# Telling stripes-first from honeycomb-first by narrowing the misfit

A slightly mismatched hexagonal layer loses registry through domain walls. They may enter as parallel stripes or as a honeycomb, and mean strain can distinguish the two even when the wall pattern isn't imaged. Suppose many patches have misfits scattered around the onset, and only patches with walls are counted. The figure shows the strains expected for three widths of that scatter. It comes from a zero-temperature elastic model on a rigid substrate, with rough graphene-on-boron-nitride parameters. In that model the honeycomb comes first; the stripes-first case is a hypothetical control in which a modified stacking potential makes wall junctions costly.

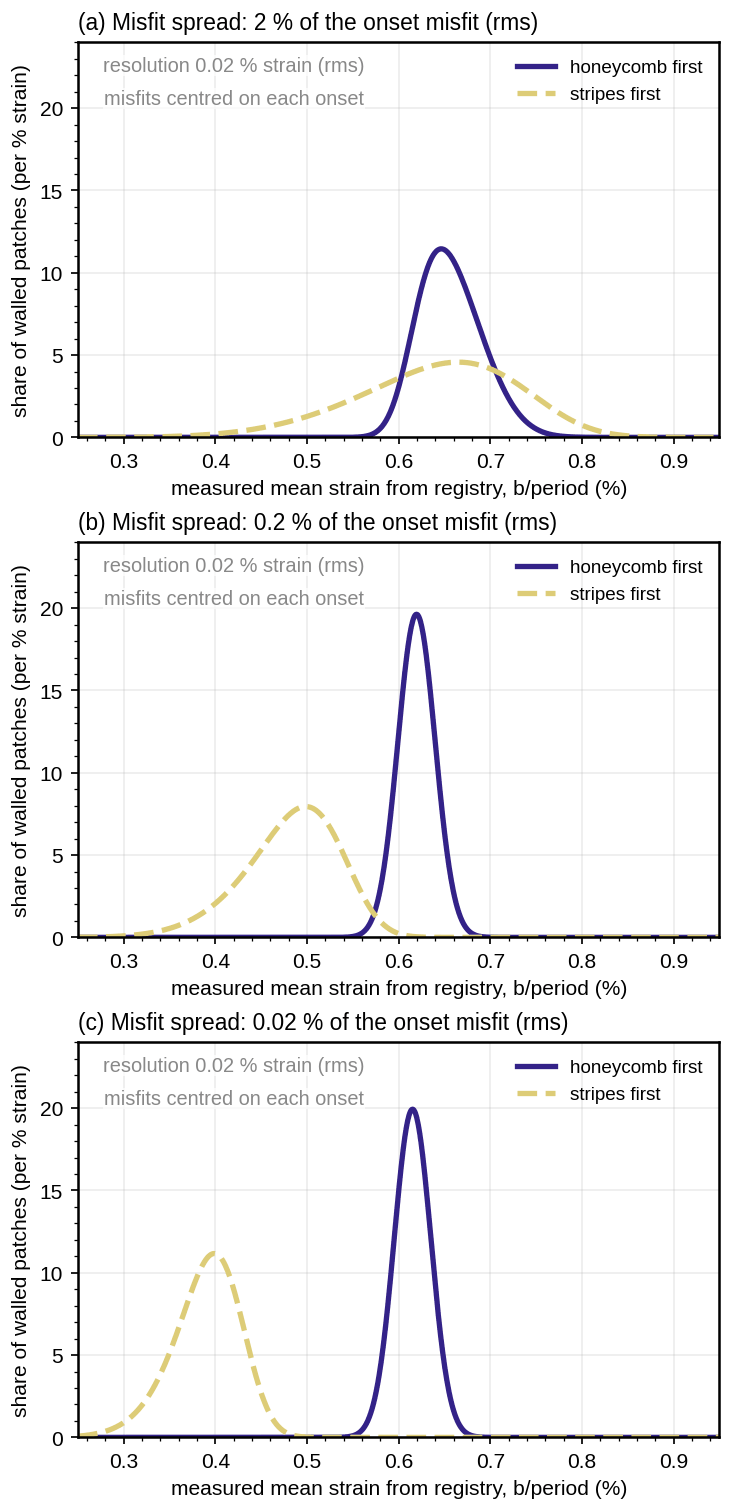

**Claim.** As the misfit scatter shrinks, the typical stripe period grows without limit, by a nearly constant length per decade. The honeycomb period tends to a finite value.

**Stripes.** Let $q$ be the relative excess of the misfit over its onset value, $l$ the stripe period, $w=49$ Å the wall-width parameter and $\sigma_0$ the energy of an isolated wall per unit length. Well-separated walls repel exponentially, which adds $4\sigma_0e^{-l/w}$ to the cost of each. The misfit pays back $\sigma_0(1+q)$, so the energy per area is

$$f=\frac{\sigma_0}{l}\left(4e^{-l/w}-q\right).$$

Setting $df/dl=0$ gives

$$q=4\left(1+\frac{l}{w}\right)e^{-l/w},\qquad \frac{dl}{d\ln q}=-w\left(1+\frac{w}{l}\right).$$

To connect this with a distribution, let $S$ be the rms misfit scatter relative to the onset. The strain is $\gamma=b/l$, with $b=2.5$ Å the substrate period. Before instrumental blur, the density of strains is proportional to $e^{-q^2/2S^2}\,|dq/d\gamma|$. With $t=l/w$, the second factor varies as $t^3e^{-t}$, and the maximum lies at

$$\frac{q^2}{S^2}=\left(1-\frac{3}{t}\right)\left(1+\frac{1}{t}\right).$$

For $t$ between 8 and 13 this gives $q/S$ between 0.84 and 0.91. The peak therefore follows an almost fixed fraction of $S$, and reducing $S$ tenfold lengthens the peak period by about

$$\Delta l\approx w\ln 10\left(1+\frac{w}{l}\right).$$

**Honeycomb.** Let $e(L)$ be the energy per wall length in a honeycomb of period $L$, junctions included. Junctions of negative energy favour a denser network and short-range repulsion opposes it, so $e$ has a minimum $e_0$ at a finite $L_0$. The wall length per area is $2/L$, hence

$$f=\frac{2}{L}\left[e(L)-e_0(1+q)\right].$$

Minimizing and expanding about $L_0$ gives

$$L_0-L\approx\frac{e_0}{L_0e''(L_0)}\,q.$$

The period starts at $L_0$ and shortens linearly with $q$. In equilibrium, no honeycomb patch has a strain below $b/L_0$, apart from reading error. $\square$

## Test

Start from the dashed maximum in panel (b), at about 0.50 % strain. The corresponding period is $2.5/0.0050=500$ Å, so $1+w/l\approx1.1$ and

$$\Delta l\approx49\times2.30\times1.1\approx124\ \text{Å}.$$

For panel (c) the predicted period is 624 Å, or a strain of 0.40 %, which is where the dashed crest lies. Now subtract the same step from 500 Å, convert the result to strain, and compare it with the dashed crest in panel (a). The steps look unequal on the strain axis because strain is the reciprocal of period.

The solid crest behaves as the second result requires. From (a) to (b) it moves slightly left; from (b) to (c) it hardly moves. Its position in (c) gives $b/L_0$ directly, and its remaining width there is almost entirely the 0.02 % strain resolution.

## The measurement

1. **Locate the onset.** Find the misfit at which half the patches contain walls, and centre the sample there. If the sample sits too far above onset, the low-strain stripe patches that carry the evidence become rare.

2. **Use the low-strain tail first.** In panel (a) the two crests nearly coincide, yet the curves differ clearly to the left of 0.55 %. The dashed tail there is roughly a triangle, with a base from 0.40 to 0.55 % and a height of 2.3. Its area is $\tfrac12\times0.15\times2.3\approx0.17$, about one patch in six. If stripes come first, the chance that twenty independent walled patches all miss this region is $(5/6)^{20}\approx0.03$. The solid curve has practically no area there. Twenty patches can thus be informative even with a 2 % misfit scatter.

3. **Then narrow the selection.** Keep only patches whose misfits lie closer to onset, reducing the scatter tenfold, and compare the peak periods. A lengthening near 124 Å supports stripes. For the honeycomb, use the solid crests in (a) and (b) to work out the much smaller change to expect.

Each patch must be able to reach its lowest-energy state. A honeycomb that appears discontinuously can show hysteresis, so approach the onset from both sides and check that the strains agree. The 0.55 % cut also belongs to the rigid substrate: a deformable one can move the honeycomb onset to a much longer period. For such a sample, recalculate both the cut and the stripe step before collecting data.